\section*{Premises and notation}

I want the rate at which an isolated molecule of fixed internal energy splits into two fragments, resolved by the kinetic energy with which they separate. I work in the centre-of-mass frame. The parent has internal energy $E$, which includes its rotation and is measured from its lowest energy. The lowest energy of the two fragments, at rest and infinitely far apart, lies $E_0$ above that of the parent, so the energy available to the products is
\begin{equation}
U=E-E_0>0 .
\end{equation}
A part $\varepsilon$, the kinetic energy release, goes into relative translation at infinite separation, and $U-\varepsilon$ stays in the internal motions of the fragments. For fragment masses $M_1$ and $M_2$ the reduced mass is $\mu=M_1M_2/(M_1+M_2)$, the relative momentum is $p=\sqrt{2\mu\varepsilon}$, and the relative speed is $v=p/\mu$.

I define $k(E,\varepsilon)\,d\varepsilon$ as the probability per unit time that the parent dissociates with a release between $\varepsilon$ and $\varepsilon+d\varepsilon$. The total rate and the normalised distribution of the release are
\begin{equation}
k(E)=\int_0^U k(E,\varepsilon)\,d\varepsilon ,\qquad P(\varepsilon)=\frac{k(E,\varepsilon)}{k(E)} .
\label{eq:def}
\end{equation}
My premises are the following.
\begin{enumerate}
\item The parent has a smooth density of states $\rho(E)$. All states in a narrow shell at $E$ are equally populated, whatever their angular momentum, and each dissociation rate below is an average over this ensemble.
\item The separated fragments have a smooth joint density of internal states $\rho_{\rm prod}$, the convolution of their two individual densities. It counts vibrations, rotations and electronic states, each distinct state once, and it excludes translation.
\item Transitions between parent states and states of the free fragments conserve energy and are described by rates that are invariant under time reversal.
\item The cross section $\sigma_{\rm cap}(\varepsilon)$ for two colliding fragments to form the parent depends on $\varepsilon$ and is independent of their internal states.
\item When I need a form for $\sigma_{\rm cap}$, the relative motion is classical in the potential $V(r)=-C_n/r^n$, with $n>2$ and $C_n\ge0$, outside a contact radius $R$. A trajectory that reaches $r=R$ forms the parent, and one that turns back before $R$ does not.
\end{enumerate}
A sixth premise, that of a large product bath, is stated where it enters.

\section*{The rate from detailed balance}

I confine the relative motion to a box of volume $\Omega$, large compared with the region of interaction. Each translational state occupies a phase-space volume $(2\pi\hbar)^3$, so the number of states with kinetic energy below $\varepsilon$ is $\Omega\,(4\pi p^3/3)/(2\pi\hbar)^3$. Differentiating with $dp/d\varepsilon=\mu/p$ gives the translational density
\begin{equation}
\rho_{\rm tr}(\varepsilon)=\frac{4\pi\Omega p^2}{(2\pi\hbar)^3}\,\frac{\mu}{p}=\frac{\Omega\mu p}{2\pi^2\hbar^3} .
\label{eq:tr}
\end{equation}

Now I take two sets of states, both with total energy between $E$ and $E+\delta E$. The set $\mathcal M$ contains the parent states. The set $\mathcal F$ contains the states of the free fragments whose kinetic energy lies between $\varepsilon$ and $\varepsilon+d\varepsilon$. Each translational state in $\mathcal F$ combines with every internal state in an interval $\delta E$ at $U-\varepsilon$, so the sizes of the sets are
\begin{equation}
|\mathcal M|=\rho(E)\,\delta E,\qquad |\mathcal F|=\rho_{\rm tr}(\varepsilon)\,d\varepsilon\;\rho_{\rm prod}(U-\varepsilon)\,\delta E .
\label{eq:sets}
\end{equation}

Let $\lambda_{i\to f}$ be the rate from a state $i$ in $\mathcal M$ to a state $f$ in $\mathcal F$. By premise 1 the dissociation rate is the sum over final states, averaged with equal weights over initial states:
\begin{equation}
k(E,\varepsilon)\,d\varepsilon=\frac{1}{|\mathcal M|}\sum_{i\in\mathcal M}\sum_{f\in\mathcal F}\lambda_{i\to f} .
\label{eq:out}
\end{equation}
In the reverse direction, one pair of fragments in the box presents a flux density $v/\Omega$. By the definition of a cross section it is captured at the rate $\sigma_{\rm cap}v/\Omega$. Premise 4 makes this rate the same for every internal state, so it equals the average over $\mathcal F$:
\begin{equation}
\frac{\sigma_{\rm cap}(\varepsilon)\,v}{\Omega}=\frac{1}{|\mathcal F|}\sum_{f\in\mathcal F}\sum_{i\in\mathcal M}\lambda_{f\to i} .
\label{eq:in}
\end{equation}

Premise 3 says that $\lambda_{i\to f}=\lambda_{\bar f\to\bar i}$, where the bar marks the time-reversed state. Time reversal changes neither the total energy nor the kinetic energy, so it maps each of the two sets onto itself. The double sums in \eqref{eq:out} and \eqref{eq:in} therefore contain the same terms in a different order. Equating them, inserting \eqref{eq:sets} and cancelling $d\varepsilon\,\delta E$, I obtain the condition of detailed balance,
\begin{equation}
\rho(E)\,k(E,\varepsilon)=\rho_{\rm tr}(\varepsilon)\,\rho_{\rm prod}(U-\varepsilon)\,\frac{\sigma_{\rm cap}(\varepsilon)\,v}{\Omega} .
\end{equation}
From \eqref{eq:tr}, $\rho_{\rm tr}v/\Omega=p^2/(2\pi^2\hbar^3)=\mu\varepsilon/(\pi^2\hbar^3)$. The volume drops out, and
\begin{equation}
k(E,\varepsilon)=\frac{\mu\,\varepsilon\,\sigma_{\rm cap}(\varepsilon)}{\pi^2\hbar^3}\,\frac{\rho_{\rm prod}(E-E_0-\varepsilon)}{\rho(E)} .
\label{eq:main}
\end{equation}
This result rests on premises 1 to 4. The parent density does not depend on $\varepsilon$, so it sets the magnitude of the rate and cancels from $P(\varepsilon)$.

To express \eqref{eq:main} as a count of channels, I insert the partial-wave form of an absorption cross section in a central field, $\sigma_{\rm cap}=(\pi\hbar^2/p^2)\sum_\ell(2\ell+1)\tau_\ell$, where $\tau_\ell(\varepsilon)$ is the capture probability at orbital quantum number $\ell$. The prefactors combine to $1/(2\pi\hbar)$, and \eqref{eq:def} becomes
\begin{equation}
k(E)=\frac{W(E)}{2\pi\hbar\,\rho(E)},\qquad W(E)=\int_0^U\rho_{\rm prod}(U-\varepsilon)\sum_\ell(2\ell+1)\,\tau_\ell(\varepsilon)\,d\varepsilon .
\end{equation}
This is the RRKM form of the rate, with $W$ the number of open product channels, each weighted by its capture probability.

\section*{The capture cross section}

I now use premise 5. A collision with impact parameter $b$ has orbital angular momentum $pb$ and centrifugal energy $\varepsilon b^2/r^2$. Conservation of energy gives the radial kinetic energy,
\begin{equation}
\tfrac12\mu\dot r^2=\varepsilon+\frac{C_n}{r^n}-\frac{\varepsilon b^2}{r^2}=\frac{\varepsilon}{r^2}\left[g(r)-b^2\right],\qquad g(r)=r^2+\frac{C_n}{\varepsilon\,r^{n-2}} .
\end{equation}
The trajectory reaches $R$ if $b^2<g(r)$ for all $r\ge R$, and it turns back if $b^2$ exceeds $g$ anywhere on the way. The captured impact parameters thus fill a disc of area
\begin{equation}
\sigma_{\rm cap}(\varepsilon)=\pi\min_{r\ge R}g(r) .
\end{equation}
To find the minimum I differentiate:
\begin{equation}
g'(r)=2r\left[1-\left(\frac{r_c}{r}\right)^n\right],\qquad r_c=\left[\frac{(n-2)\,C_n}{2\varepsilon}\right]^{1/n} .
\end{equation}
The derivative is negative below $r_c$ and positive above it. If $r_c\ge R$, the minimum lies at $r_c$, where $C_n/(\varepsilon r_c^n)=2/(n-2)$ and hence $g=n r_c^2/(n-2)$. If $r_c<R$, the function rises over the whole allowed interval and the minimum lies at $R$. The two cases meet at the energy $\varepsilon_c=(n-2)C_n/(2R^n)$, so that
\begin{equation}
\sigma_{\rm cap}(\varepsilon)=
\begin{cases}
\dfrac{\pi n}{n-2}\left[\dfrac{(n-2)\,C_n}{2\varepsilon}\right]^{2/n}, & \varepsilon\le\varepsilon_c,\\[2ex]
\pi R^2\left(1+\dfrac{C_n}{\varepsilon R^n}\right), & \varepsilon\ge\varepsilon_c .
\end{cases}
\label{eq:sigma}
\end{equation}
Both branches equal $\pi R^2n/(n-2)$ at $\varepsilon_c$.

Two limits give pure power laws. For $R\to0$ at fixed $C_n$, the energy $\varepsilon_c$ goes to infinity and $\sigma_{\rm cap}\propto\varepsilon^{-2/n}$ at all energies. For $C_n=0$ I have a hard sphere with $\sigma_{\rm cap}=\pi R^2$, whose exponent is the $n\to\infty$ value of $-2/n$.

For an ion and a neutral fragment I take a point charge $e$ and an isotropic polarisability $4\pi\epsilon_0\alpha$, where $\alpha$ is the polarisability volume and $\epsilon_0$ the vacuum permittivity in SI units. The energy of the induced dipole is minus one half of the polarisability times the square of the field $e/(4\pi\epsilon_0r^2)$. Hence $n=4$, and the first branch of \eqref{eq:sigma} is the Langevin cross section:
\begin{equation}
C_4=\frac{\alpha e^2}{8\pi\epsilon_0},\qquad \sigma_{\rm L}(\varepsilon)=2\pi\sqrt{\frac{C_4}{\varepsilon}},\qquad \varepsilon_c=\frac{C_4}{R^4} .
\label{eq:lang}
\end{equation}

\section*{A large product bath}

I define the microcanonical temperature $T^*$ of the products, and their heat capacity $c$ in units of the Boltzmann constant $k_B$, by
\begin{equation}
\frac1\theta=\frac{1}{k_BT^*}=\frac{d\ln\rho_{\rm prod}(U)}{dU},\qquad \frac1c=\frac{d\theta}{dU} .
\label{eq:temp}
\end{equation}
Thus $T^*$ belongs to the fragments when they hold the whole available energy $U$ internally. The second derivative of $\ln\rho_{\rm prod}$ is $-1/(c\theta^2)$, and Taylor's theorem with the Lagrange remainder gives
\begin{equation}
\ln\frac{\rho_{\rm prod}(U-\varepsilon)}{\rho_{\rm prod}(U)}=-\frac{\varepsilon}{\theta}-\frac{\varepsilon^2}{2\tilde c\,\tilde\theta^2},
\label{eq:taylor}
\end{equation}
where $\tilde c$ and $\tilde\theta$ are taken at some energy between $U-\varepsilon$ and $U$.

My sixth premise is that the temperature and the heat capacity are positive at all energies up to $U$, and that the products are taken to the limit of large size at fixed $\theta$, in which $U/\theta\to\infty$ and the last term of \eqref{eq:taylor} vanishes at each fixed $\varepsilon$. That term is negative, so $e^{-\varepsilon/\theta}$ bounds the ratio of densities from above. By \eqref{eq:sigma}, $\varepsilon\sigma_{\rm cap}$ grows at most linearly. Dominated convergence then lets me take the limit under the integrals for the rate and for the moments of $\varepsilon$. Equations \eqref{eq:def} and \eqref{eq:main} become
\begin{equation}
P(\varepsilon)=\frac{\varepsilon\,\sigma_{\rm cap}(\varepsilon)\,e^{-\varepsilon/\theta}}{J},\qquad J=\int_0^\infty\varepsilon\,\sigma_{\rm cap}(\varepsilon)\,e^{-\varepsilon/\theta}\,d\varepsilon ,
\label{eq:P}
\end{equation}
\begin{equation}
k(E)=\frac{\mu J}{\pi^2\hbar^3}\,\frac{\rho_{\rm prod}(U)}{\rho(E)} .
\label{eq:k}
\end{equation}
I have expanded in $\varepsilon$ and made no expansion in $E_0$, so the ratio of densities in \eqref{eq:k} is to be evaluated as it stands.

The integral $J$ also fixes the thermal capture coefficient. Averaging $\sigma_{\rm cap}v$ over the Maxwell distribution $2(\varepsilon/\pi)^{1/2}\theta^{-3/2}e^{-\varepsilon/\theta}$ gives $k_{\rm cap}(T^*)=(8/\pi\mu)^{1/2}\theta^{-3/2}J$. Eliminating $J$ from \eqref{eq:k}, I find
\begin{equation}
k(E)=k_{\rm cap}(T^*)\left(\frac{\mu\theta}{2\pi\hbar^2}\right)^{3/2}\frac{\rho_{\rm prod}(U)}{\rho(E)} .
\end{equation}
The middle factor is the translational partition function per unit volume at $T^*$. For the Langevin cross section $\sigma_{\rm L}v=2\pi\sqrt{2C_4/\mu}$ is independent of energy, and $k_{\rm cap}$ equals this constant.

\section*{The release for a power-law cross section}

I put $x=\varepsilon/\theta$ and $a=2-2/n$. For $\sigma_{\rm cap}\propto\varepsilon^{-2/n}$ I can write $\varepsilon\sigma_{\rm cap}(\varepsilon)=\theta\,\sigma_{\rm cap}(\theta)\,x^{a-1}$. Euler's integral for the gamma function then gives
\begin{equation}
J=\Gamma(a)\,\theta^2\sigma_{\rm cap}(\theta),\qquad
P(\varepsilon)=\frac{\varepsilon^{1-2/n}\,e^{-\varepsilon/k_BT^*}}{\Gamma(2-2/n)\,(k_BT^*)^{2-2/n}} .
\label{eq:gamma}
\end{equation}
The strength $C_n$ has cancelled from the distribution. The same integral gives the moments $\langle x^j\rangle=\Gamma(a+j)/\Gamma(a)$, and with $\Gamma(a+1)=a\Gamma(a)$ the mean release is
\begin{equation}
\langle\varepsilon\rangle=\left(2-\frac2n\right)k_BT^*=
\begin{cases}
\tfrac32k_BT^*, & \text{Langevin},\\
2k_BT^*, & \text{hard sphere}.
\end{cases}
\label{eq:mean}
\end{equation}
The second moment is $a(a+1)\theta^2$, so the variance is $a\theta^2$. Setting the derivative of $\ln P$ to zero puts the maximum at $(a-1)\theta$, which is $\theta/2$ for Langevin capture and $\theta$ for the hard sphere. The mean fixes the product $a\theta$, and the variance separates the two factors: the ratio of variance to mean is $\theta$, whatever the value of $n$.

To see what a finite bath changes, I drop the sixth premise and take $\rho_{\rm prod}\propto U^c$ with constant $c>0$. Equation \eqref{eq:temp} gives $\theta=U/c$ and confirms that this exponent is the heat capacity. The factor $e^{-x}$ is replaced by $(1-x/c)^c$ on $0\le x\le c$. The substitution $x=ct$ turns the normalising integral into a beta function,
\begin{equation}
\int_0^c x^{a-1}\left(1-\frac xc\right)^c dx=\frac{c^a\,\Gamma(a)\,\Gamma(c+1)}{\Gamma(c+a+1)} .
\end{equation}
Dividing by $\Gamma(a)$ gives the finite-bath rate relative to \eqref{eq:k}. Raising $a$ by one and taking the ratio of the two integrals gives the mean:
\begin{equation}
\frac{k_{\rm fin}}{k}=\frac{c^a\,\Gamma(c+1)}{\Gamma(c+a+1)},\qquad \langle\varepsilon\rangle_{\rm fin}=a\theta\,\frac{c}{c+a+1} .
\end{equation}
For this bath the mean lies below \eqref{eq:mean} by the fraction $(a+1)/(c+a+1)$, which vanishes as $c\to\infty$.

\section*{A polarisation potential with a finite contact radius}

I return to the large bath and keep both branches of \eqref{eq:sigma} for $n=4$. With $y=\varepsilon_c/\theta$ and $C_4=\varepsilon_cR^4$, I have $\varepsilon\sigma_{\rm cap}=\pi R^2\theta\,w(x)$, where
\begin{equation}
w(x)=
\begin{cases}
2\sqrt{xy}, & x\le y,\\
x+y, & x\ge y .
\end{cases}
\end{equation}
The rate and the mean follow from the integrals $I_j=\int_0^\infty x^jw(x)\,e^{-x}dx$, since $J=\pi R^2\theta^2I_0$ and $\langle\varepsilon\rangle=\theta I_1/I_0$.

For the inner branch I start from $\int_0^yx^{-1/2}e^{-x}dx=\sqrt\pi\,\mathrm{erf}\sqrt y$ and integrate by parts once for $I_0$ and twice for $I_1$. With the abbreviation $G=\sqrt{\pi y}\,\mathrm{erf}\sqrt y$ this gives
\begin{equation}
\int_0^y w\,e^{-x}dx=G-2y\,e^{-y},\qquad \int_0^y x\,w\,e^{-x}dx=\tfrac32G-(3y+2y^2)\,e^{-y} .
\label{eq:inner}
\end{equation}
On the outer branch the integrands are polynomials times $e^{-x}$:
\begin{equation}
\int_y^\infty w\,e^{-x}dx=(1+2y)\,e^{-y},\qquad \int_y^\infty x\,w\,e^{-x}dx=(2+3y+2y^2)\,e^{-y} .
\end{equation}
In the sums the terms in $ye^{-y}$ and $y^2e^{-y}$ cancel, leaving $I_0=G+e^{-y}$ and $I_1=\tfrac32G+2e^{-y}$. Therefore
\begin{equation}
k(E)=\frac{\mu R^2\theta^2}{\pi\hbar^3}\left(G+e^{-y}\right)\frac{\rho_{\rm prod}(U)}{\rho(E)},\qquad
\langle\varepsilon\rangle=\frac{\tfrac32G+2e^{-y}}{G+e^{-y}}\,k_BT^* .
\label{eq:mixed}
\end{equation}
The mean is a weighted average of the Langevin and hard-sphere values, with weights $G$ and $e^{-y}$. As $y$ grows from zero, $G$ rises from zero without bound and $e^{-y}$ falls, so the mean decreases monotonically from $2k_BT^*$ to $\tfrac32k_BT^*$. The Langevin value is thus the limit $C_4/R^4\gg k_BT^*$, and the hard-sphere value is the opposite limit. Equation \eqref{eq:mixed} holds under all six premises with $n=4$, while \eqref{eq:gamma} and \eqref{eq:mean} require in addition $R\to0$ or $C_n=0$.

The mean release falls from the hard-sphere value to the Langevin value as $y$ grows, and most of the fall is over by $y=1$, as the plot of \eqref{eq:mixed} shows. The slightly lower curve is for a finite bath, with $e^{-x}$ replaced by $(1-x/c)^c$ and $c=170.5$ held fixed, the heat capacity of the products in the $\mathrm{C}_{60}^+$ model below. That model has $y=0.239$, marked by the vertical line, and lies in the crossover, where neither limit applies.

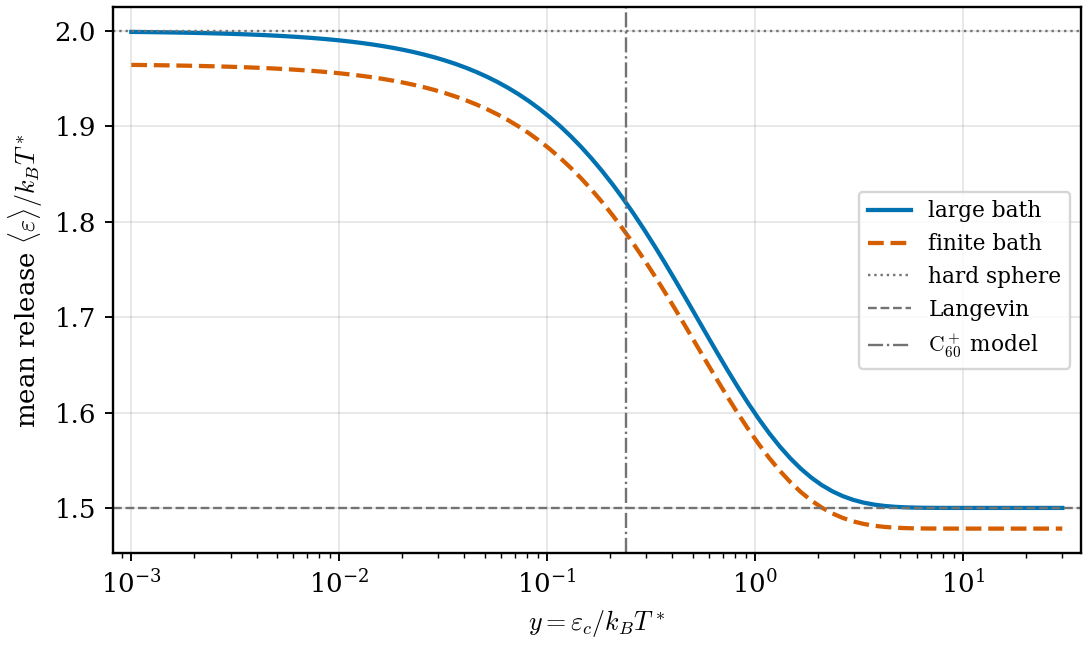

\section*{Illustration: a model of $\mathrm{C}_{60}^+\to\mathrm{C}_{58}^++\mathrm{C}_2$}

I take a parent of $N=60$ atoms, each of mass $12$ amu, so that $\mu=23.2$ amu. Its energy is $E=60$ eV. All other parameters are assumed, and the results are those of the model.

I treat every vibration as a classical harmonic oscillator and every rotation as that of a classical rigid rotor, so energies are measured from the potential minima. I assume $E_0=10$ eV and a common vibrational quantum $\hbar\omega=0.12$ eV for all modes of both cages. The cages are assumed to be nonlinear rotors with the same rotational partition function, symmetry number included, and all electronic weights are set to one. For the dimer I assume a vibrational quantum $\hbar\omega_d=0.2$ eV, a rotational constant $B_d=0.2$ meV, a symmetry number of 2 and a polarisability volume $\alpha=4$ \AA$^3$. The charge sits at the centre of the daughter cage, and the assumed contact radius is $R=4.5$ \AA.

I obtain the densities from the partition functions, which are their Laplace transforms in a variable $\beta$. An oscillator contributes $1/(\beta\hbar\omega)$, the dimer rotation contributes $1/(2\beta B_d)$, and a cage rotation contributes a constant times $\beta^{-3/2}$. A product of such factors has the form $A\beta^{-m}$, which is the transform of $AE^{m-1}/\Gamma(m)$. The parent has $3N-6$ oscillators and its rotation, so $m=3N-9/2=175.5$. The products have $3N-12$ cage oscillators, the cage rotation, the dimer vibration and the dimer rotation, so $m'=m-4=171.5$. The cage rotational constants and all but six of the factors $\hbar\omega$ cancel in the ratio of densities:
\begin{equation}
\frac{\rho_{\rm prod}(U)}{\rho(E)}=\frac{(\hbar\omega)^6}{2\,\hbar\omega_d\,B_d\,E^4}\;m'(m'+1)(m'+2)(m'+3)\left(\frac UE\right)^{m'-1} .
\end{equation}
With $U=50$ eV this ratio is $8.15 \times 10^{-14}$.

The product density is a power law with $c=m'-1=170.5$. Hence $\theta=U/c=0.293$ eV and $T^*=3403$ K. The same definition applied to the parent gives the higher temperature $E/[(m-1)k_B]=3990$ K.

Equation \eqref{eq:lang} gives $C_4=28.8$ eV\,\AA$^4$ and $\varepsilon_c=0.0702$ eV, so $y=0.239$. The weights in \eqref{eq:mixed} are $G=0.443$ and $e^{-y}=0.787$. At $\varepsilon=\theta$ the radius $r_c=3.15$ \AA{} lies inside the contact radius. By \eqref{eq:inner}, the fraction of dissociations on the Langevin branch is $(G-2ye^{-y})/I_0=5.4$\,\%.

In the table, the first two rows come from \eqref{eq:k}, \eqref{eq:gamma} and \eqref{eq:mean}, and the third from \eqref{eq:mixed}. For the last row I integrate \eqref{eq:main} numerically, which amounts to replacing $e^{-x}$ by $(1-x/c)^c$ in $I_0$ and $I_1$ and ending the integrals at $x=c$.

\begin{center}
\begin{tabular}{lccc}
\hline
Capture model and bath & $\langle\varepsilon\rangle/k_BT^*$ & $\langle\varepsilon\rangle$ (eV) & $k(E)$ (s$^{-1}$)\\
\hline
Langevin ($R\to0$), large bath & $3/2$ & $0.440$ & $3.30 \times 10^{5}$\\
Hard sphere ($C_4=0$), large bath & $2$ & $0.587$ & $3.81 \times 10^{5}$\\
Both branches, large bath & $1.82$ & $0.534$ & $4.69 \times 10^{5}$\\
Both branches, finite bath & $1.79$ & $0.524$ & $4.62 \times 10^{5}$\\
\hline
\end{tabular}
\end{center}

The finite bath lowers the rate by $1.5$\,\% and the mean release by $1.8$\,\% from their large-bath values. Although the long-range potential is of the Langevin form, the mean lies closer to the hard-sphere value, and converting it to a temperature with the factor $3/2$ would overestimate $T^*$ by $19$\,\%. With both branches and the finite bath, the model ion at $E=60$ eV loses $\mathrm{C}_2$ at the rate $4.62 \times 10^{5}$ s$^{-1}$, with a mean kinetic energy release of $0.524$ eV.